Parentage coefficients and the removal weights of a d⁸ shell

An electron shell of orbital angular momentum l has 4l + 2 spin-orbitals μ = (m_s, m), all with the same radial function. The operators a†_μ and a_μ create and annihilate an electron in them. They obey a_μ a†_ν + a†_ν a_μ = δ_μν, and two creators, or two annihilators, anticommute. The occupation operator is n_μ = a†_μ a_μ. A string of N creators acting on the empty shell is the normalised Slater determinant whose diagonal term puts electron 1 in the leftmost orbital, electron 2 in the next, and so on.

States of l^N are classified in LS coupling. A term ψ = (γ, S, L) has g = (2S+1)(2L+1) orthonormal states |ψM⟩, where M = (M_S, M_L) and γ separates terms of equal S and L. A prime marks the terms of l^(N−1), the parents; a double prime marks those of l^(N+1), the daughters. Clebsch–Gordan coefficients have Condon–Shortley phases. The states |ψM⟩ are chosen as real combinations of determinants, so the matrix elements of a† between them are real.

Problem 1. Removing the last electron

Let Ψ(x₁, …, x_N) be a state of l^N, with x standing for position and spin. Write a_μΨ as an integral over the coordinates of electron N.

Pause and predict: will the prefactor be N or √N, and does it matter which electron is integrated out?

Solution. By linearity it is enough to treat a determinant with orbitals μ₁, …, μ_N. Expand it with respect to electron 1:

Ψ = (1/√N) Σ(i) (−1)^(i−1) φ_μi(x₁) Ψ_i(x₂, …, x_N).

Here Ψ_i is the normalised determinant without the i-th orbital, and 1/√N is the ratio of the two normalisation factors. The annihilator of the i-th orbital has to pass i − 1 creators, so it gives (−1)^(i−1) Ψ_i. Hence a_μΨ is √N times the projection of electron 1 on φ_μ; both vanish if μ is empty. Moving the integrated coordinate from the first place to the last takes N − 1 transpositions:

a_μΨ = (−1)^(N−1) √N ∫ φ*_μ(x_N) Ψ(x₁, …, x_N) dx_N.   (1)

Problem 2. Parentage coefficients

A state of l^N is antisymmetric in its first N − 1 electrons, so it can be expanded in parent states times orbitals of electron N. Couple the parent first and the electron second:

|ψ′l; SLM⟩ = Σ(M′, μ) C |ψ′M′⟩ φ_μ(x_N),

C = ⟨S′ M_S′, ½ m_s | S M_S⟩ ⟨L′ M_L′, l m | L M_L⟩.

The coefficients of fractional parentage (ψ{|ψ′l) are defined by

|ψM⟩ = Σ(ψ′) (ψ{|ψ′l) |ψ′l; SLM⟩.   (2)

Find their normalisation and the matrix element of a†_μ between a parent and ψ.

Solution. The coefficients do not depend on M, because the ladder operators act in the same way on both sides of (2). The coupled functions are orthonormal, so the squared coefficients add up to 1.

Pause and predict: what survives of (2) when electron N is projected on φ_μ and the others on |ψ′M′⟩?

One product survives, (ψ{|ψ′l) C. Equation (1) supplies the prefactor, and a† is the adjoint of a:

⟨ψM|a†_μ|ψ′M′⟩ = (−1)^(N−1) √N (ψ{|ψ′l) C.   (3)

Problem 3. The reduced matrix element

Under rotations a†_μ transforms like the spin-orbital it creates, so it is a tensor of rank ½ in spin and rank l in orbit. The Wigner–Eckart theorem, applied in both spaces, defines the reduced element R(ψ, ψ′) = ⟨l^N ψ||a†||l^(N−1) ψ′⟩. We use the convention

⟨ψM|a†_μ|ψ′M′⟩ = (−1)^(S−M_S+L−M_L) (S ½ S′; −M_S m_s M_S′) (L l L′; −M_L m M_L′) R(ψ, ψ′),   (4)

where the brackets with a semicolon are 3j symbols. Express R through the parentage coefficient.

Pause and predict: does the sign (−1)^(N−1) of (3) carry over to R?

Solution. For a tensor of rank r, the definition of the 3j symbol and the exchange of two of its columns give

(−1)^(j−m) (j r j′; −m q m′) = (−1)^(2r) ⟨j′ m′, r q | j m⟩/√(2j+1).

The factor (−1)^(2r) is +1 for the integer rank l and −1 for the rank ½. The right side of (4) is therefore −C R/√g. Comparison with (3) cancels C and leaves

⟨l^N ψ||a†||l^(N−1) ψ′⟩ = (−1)^N √[N(2S+1)(2L+1)] (ψ{|ψ′l).   (5)

The sign has two sources: N − 1 transpositions and the half-integer rank of the spin.

For N = 1 the parent is the empty shell and the coefficient is 1, so R = −√(4l+2). For N = 2, exchanging the electrons multiplies the coupled function by (−1)^(S+L+1). The terms with S + L even are thus antisymmetric as they stand, their coefficient can be taken as 1, and R = √(2g).

Check this on the ³F term of d². Its state with M = (1, 3) is a†_(↑,2) a†_(↑,1)|0⟩, so the element of a†_(↑,2) from the parent state (↑, 1) is 1. The two 3j symbols in (4) multiply to 1/√42. Hence R = √42, which is √(2g) with g = 21.

Problem 4. The two sum rules

For a fixed term ψ of l^N, sum R² over all parents, and then over all daughters.

Pause and predict: which operators appear when a complete set of states is removed from between a† and a, in either order?

Solution. Take two 3j symbols with the same angular momenta and sum their product over the projections of two columns. By orthogonality the result is 1/(2j+1), with j from the third column, if the projections in that column agree, and zero otherwise. Applied to (4), with either the term or the parent held fixed, this gives

Σ(μ, M′) ⟨ψM₁|a†_μ|ψ′M′⟩ ⟨ψ′M′|a_μ|ψM₂⟩ = δ(M₁, M₂) R²/g,   (6)

Σ(μ, M) ⟨ψM|a†_μ|ψ′M′⟩² = R²/g′.   (7)

Set M₁ = M₂ in (6) and sum over parents. Their states are complete in l^(N−1), so the left side becomes the expectation value of Σ(μ) n_μ, which is N. This is the removal sum rule:

Σ(ψ′) R(ψ, ψ′)² = N(2S+1)(2L+1).   (8)

By (5), it is the normalisation found in Problem 2.

For addition, ψ plays the part of the parent in (7), so the divisor is again g. Summing over daughters produces Σ(μ) a_μ a†_μ = Σ(μ) (1 − n_μ), the number of empty spin-orbitals. This is the addition sum rule:

Σ(ψ″) R(ψ″, ψ)² = (4l+2−N)(2S+1)(2L+1).   (9)

In both rules N, S and L belong to the given term ψ.

Check (9) on d¹, where g = 10. The daughters ¹S, ³P, ¹D, ³F and ¹G have 45 states together, and each has R² = 2g″. The sum is 90, equal to 9 empty spin-orbitals times 10.

Problem 5. Photoemission weights

Assume sudden removal with unchanged orbitals: the amplitude for leaving the ion in state f, with the photoelectron in state κ, is Σ(μ) t_κμ ⟨f|a_μ|i⟩. Assume also that the signal, summed over the photoelectron's directions and spins and averaged over polarisation, treats all spin-orbitals alike. That is, Σ(κ) t*_κμ t_κν = t² δ_μν, with the same t² for all lines. Let the initial state i be any normalised superposition of the states of one term ψ. Find the intensity of each parent in units of t².

Pause and predict: does the answer depend on the superposition?

Solution. The assumption on t removes the cross terms between different μ. The weight of a parent is then

W(ψ′) = Σ(μ, M′) |⟨ψ′M′|a_μ|i⟩|².

Expand i in the states |ψM⟩. Equation (6) removes the cross terms between different M and gives each diagonal term the same value. Whatever the superposition,

W(ψ′) = R(ψ, ψ′)²/g = N (ψ{|ψ′l)².   (10)

By (8) the removal weights add up to N.

The addition weight is defined in the same way, with a† in place of a. It equals

R(ψ″, ψ)²/g = (N+1) (g″/g) (ψ″{|ψl)²,

and by (9) these weights add up to 4l + 2 − N. The ratio g″/g appears because (5) contains the degeneracy of the term with more electrons. For example, the ³F term of d⁸ has a single daughter, the ²D term of d⁹, which takes the whole addition weight 2. Its squared coefficient is therefore (2 × 21)/(9 × 10) = 7/15.

Problem 6. Weights from occupation numbers

Fix the projections M′ of the final state and define

Q(M′) = Σ(μ) ⟨ψ, M′+μ| n_μ |ψ, M′+μ⟩,

leaving out any μ for which M′ + μ lies outside the term. Show that these sums determine the combined removal weight of the parents with given S′ and L′.

Solution. Insert the parent states between a†_μ and a_μ. A parent contributes if it has a state with projections M′, and by (7) it contributes R²/g′. Thus Q(M′) is the sum of R²/g′ over all parents with S′ ≥ |M_S′| and L′ ≥ |M_L′|.

Pause and predict: how can one pair of values S′, L′ be isolated from such cumulative sums?

Take a difference in each of the two arguments:

X(S′, L′) = Q(S′, L′) − Q(S′, L′+1) − Q(S′+1, L′) + Q(S′+1, L′+1).   (11)

This is the sum of R²/g′ over the parents with the given S′ and L′. By (10), their combined weight is

W = g′X/g.   (12)

Problem 7. The holes in the ³F term of d⁸

Find the probability that a given spin-orbital is empty in the states of this term with M_S = 1 and M_S = 0.

Solution. For k = −2, …, 2 define b_k = (−1)^k a_(↓,−k). It makes a hole that adds ½ to M_S and k to M_L. The factor (−1)^k gives it the lowering relation of a d orbital:

[L₋, b_k] = √(6 − k(k−1)) b_(k−1).

Write (k, k′) = b_k b_k′|d¹⁰⟩, which changes sign when k and k′ are exchanged. These ten states have S = M_S = 1, and their M_L values are those of one F term and one P term. The state (2, 1) has M_L = 3 and so belongs to ³F.

Pause and predict: lowering (2, 1) acts on each hole in turn. Which of the two results vanishes?

The pair (1, 1) vanishes by antisymmetry. Repeated lowering and normalisation give

M_L = 3:  (2, 1)
M_L = 2:  (2, 0)
M_L = 1:  √(3/5) (2, −1) + √(2/5) (1, 0)
M_L = 0:  √(1/5) (2, −2) + √(4/5) (1, −1)

The states with negative M_L follow, up to an overall sign, by reversing every k.

Let h(k, M_L) be the sum of the squared amplitudes of the pairs that contain k. For M_S = 1, the spin-down orbital with m = −k is empty with probability h, and all spin-up orbitals are full. Lowering the spin to M_S = 0 leaves the total occupation of each orbital unchanged. That state is symmetric under spin reversal, up to a sign, so each of the two spin-orbitals is empty with probability h/2.

Problem 8. The weights for d⁸ ³F → d⁷

Counting the determinants of d⁷ by M_S and M_L gives the terms ⁴F, ⁴P, ²H, ²G, ²F and ²P once each and ²D twice. Find their removal weights, taking the two ²D terms together.

Pause and predict: will ⁴F and ⁴P share their weight in the ratio 7 : 3 of their degeneracies?

Solution. Write Λ for the final M_L′. A new hole k leads to Λ from the initial state with M_L = Λ − k. Let p(Λ) be the number of values of k with |k| ≤ 2 and |Λ − k| ≤ 3. Let B(Λ) be the sum of h(k, Λ − k) over these values, which counts the removals blocked by a hole already present. For example,

B(2) = h(2, 0) + h(1, 1) + h(0, 2) + h(−1, 3) = 1/5 + 2/5 + 1 + 0 = 8/5.

The value M_S′ = 3/2 is reached by removing a spin-down electron from M_S = 1, so

Q(3/2, Λ) = p − B.

The value M_S′ = 1/2 is reached by removing a spin-up electron from M_S = 1, which gives p, or a spin-down electron from M_S = 0, which gives p − B/2. Subtracting the quartet part leaves the doublet part:

Q(1/2, Λ) − Q(3/2, Λ) = p + B/2.

Λ    p    B      p − B    p + B/2
5    1    1.0    0        1.5
4    2    2.0    0        3.0
3    3    0.6    2.4      3.3
2    4    1.6    2.4      4.8
1    5    1.2    3.8      5.6
0    5    1.2    3.8      5.6

By (11), X is the entry at Λ = L′ minus the entry above it, in the fourth column for quartets and the fifth for doublets; the entries for Λ = 6 are zero. Equation (12) with g = 21 gives W, and by (10) the squared parentage coefficient is W/8.

Parent       g′    X      W        Squared coefficient
⁴F           28    2.4    3.200    0.4000
⁴P           12    1.4    0.800    0.1000
²H           22    1.5    1.571    0.1964
²G           18    1.5    1.286    0.1607
²F           14    0.3    0.200    0.0250
²D (both)    10    1.5    0.714    0.0893
²P            6    0.8    0.229    0.0286

The quartets add up to 4 and the doublets to 4. The total is 8, as (8) requires. The quartet weights 16/5 and 4/5 stand in the ratio 4 : 1, which differs from the ratio of degeneracies because the two values of X differ.

Problem 9. The nickel ion in NiO

NiO has the rock-salt structure with a cubic lattice constant of 4.171 Å (compiled value, Liu 2019). Each nickel site therefore has an octahedron of six oxygen neighbours at 2.09 Å.

Assume the following model. The site is a Ni²⁺ ion with the open shell 3d⁸. Its Hamiltonian consists of a spin-independent, rotationally invariant repulsion and an octahedral field, with no spin–orbit coupling, no exchange field and no transfer of electrons to or from oxygen. The field puts the two e orbitals, |m = 0⟩ and (|m = 2⟩ + |m = −2⟩)/√2, at an energy Δ above the three t₂ orbitals. The initial state is the triplet t₂⁶e², of cubic symmetry ³A₂; parity labels are dropped because all these states are even. Removal follows the assumptions of Problem 5.

Find the 3d⁸ → 3d⁷ weights, first by LS term and then by cubic symmetry.

Pause and predict: does the field mix ³P into the initial state?

Solution. For M_S = 1 both holes are spin-down holes in the e orbitals, so in the notation of Problem 7 the state is

[(2, 0) + (−2, 0)]/√2.

Both parts have |M_L| = 2, which a P term cannot carry. The state is pure ³F for any Δ, and it is an eigenstate of both the repulsion and the field. By Problem 5 the table of Problem 8 applies unchanged: its entries are the weights of the removal spectrum projected on the LS terms of 3d⁷.

The sum over μ in the weight is unchanged by a unitary change of orbitals, so we may also run it over the e and t₂ orbitals. Each set contributes its occupation, 2 for e and 6 for t₂. Removing an e electron leaves t₂⁶e¹, which is ²E. The whole quartet weight 4 must then come from t₂ removal, and the remaining 2 of that channel are doublet weight. Removing a t₂ electron gives the symmetry A₂ × T₂ = T₁. Hence

W(⁴T₁) = 4,   W(²T₁) = 2,   W(²E) = 2.

The Hamiltonian does not mix different spins or cubic symmetries, so each of these is the total weight of all lines of that kind.

Problem 10. The quartet lines of the NiO model

Let K > 0 be the energy of ⁴P above ⁴F in 3d⁷ without the field. Find the separation and the weights of the quartet lines. Evaluate them for the assumed model parameters Δ = 1.0 eV and K = 1.5 eV.

Pause and predict: how many quartet lines are there, and does the field move weight to the lower or to the higher final energy?

Solution. In cubic symmetry ⁴F splits into ⁴A₂, ⁴T₂ and ⁴T₁, while ⁴P becomes ⁴T₁. Removal reaches the symmetry ⁴T₁, so there are two lines. In terms of configurations, the quartets are t₂⁵e² (T₁), t₂⁴e³ (T₁ and T₂) and t₂³e⁴ (A₂). Call the T₁ state of the first configuration |1⟩ and that of the second |2⟩. The field is diagonal in this basis and puts |2⟩ higher by Δ. Removing one electron from t₂⁶e² reaches |1⟩ and has no amplitude on |2⟩.

The parentage coefficients now fix the repulsion matrix. State |1⟩ carries the quartet weight 4, of which 4/5 belongs to ⁴P, so its ⁴P probability is 1/5. In this two-state space the projector on ⁴P has rank one. Its diagonal elements are therefore 1/5 and 4/5, and its off-diagonal element is 2/5 for a suitable sign of |2⟩. Measure energies from the ⁴F energy plus the field energy of t₂⁵e². Then

H₁₁ = (1/5)K,   H₂₂ = Δ + (4/5)K,   H₁₂ = (2/5)K.

The eigenvalues are (Δ + K ∓ Ω)/2, with the separation

Ω = √[(Δ + (3/5)K)² + ((4/5)K)²] = √(Δ² + (6/5)ΔK + K²).

The probability of |1⟩ is [1 + (H₂₂ − H₁₁)/Ω]/2 in the lower eigenstate, and the remainder lies in the upper one. Multiplying by the quartet weight 4 gives

W(lower) = 2[1 + (Δ + (3/5)K)/Ω],
W(upper) = 2[1 − (Δ + (3/5)K)/Ω].

At Δ = 0 these are 16/5 and 4/5, eight times the squared parentage coefficients of ⁴F and ⁴P. As Δ/K grows without bound they tend to 4 and 0.

With the assumed parameters the model has two quartet lines 2.25 eV apart, with weight 3.69 at the lower final energy and 0.31 at the upper. The field has moved a weight of 0.49 to the lower line, which now holds 46.1 % of the 3d removal intensity. The two quartet lines together carry 4, the ²T₁ lines 2 and the ²E lines 2, which makes up the eight electrons counted by the removal sum rule.

Compared with the field-free weights 16/5 of ⁴F and 4/5 of ⁴P, drawn as horizontal lines, the lower quartet line is stronger and the upper one weaker for every Δ > 0. The curves show the two weights against Δ at fixed K = 1.5 eV, with the assumed Δ = 1.0 eV marked. Their sum stays at 4, and the transfer to the lower line is fastest at small Δ.

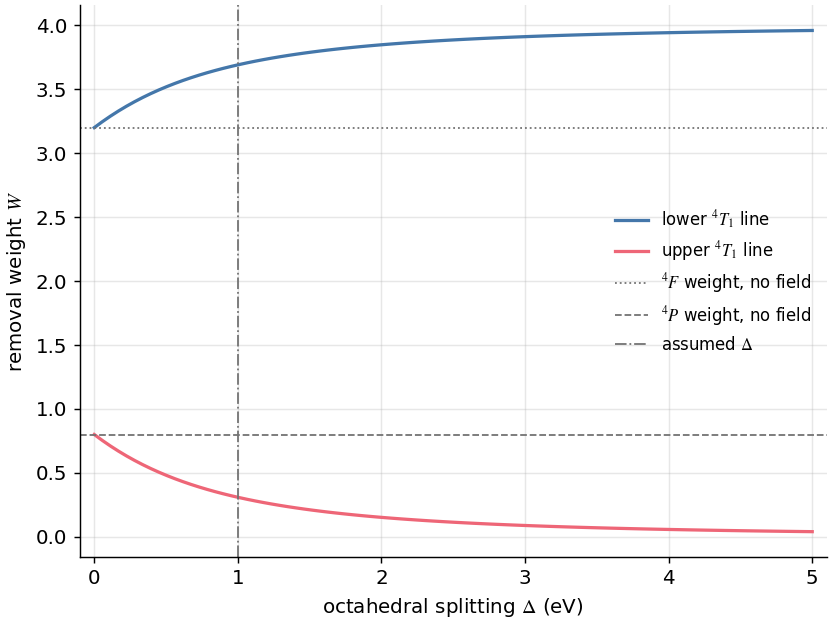

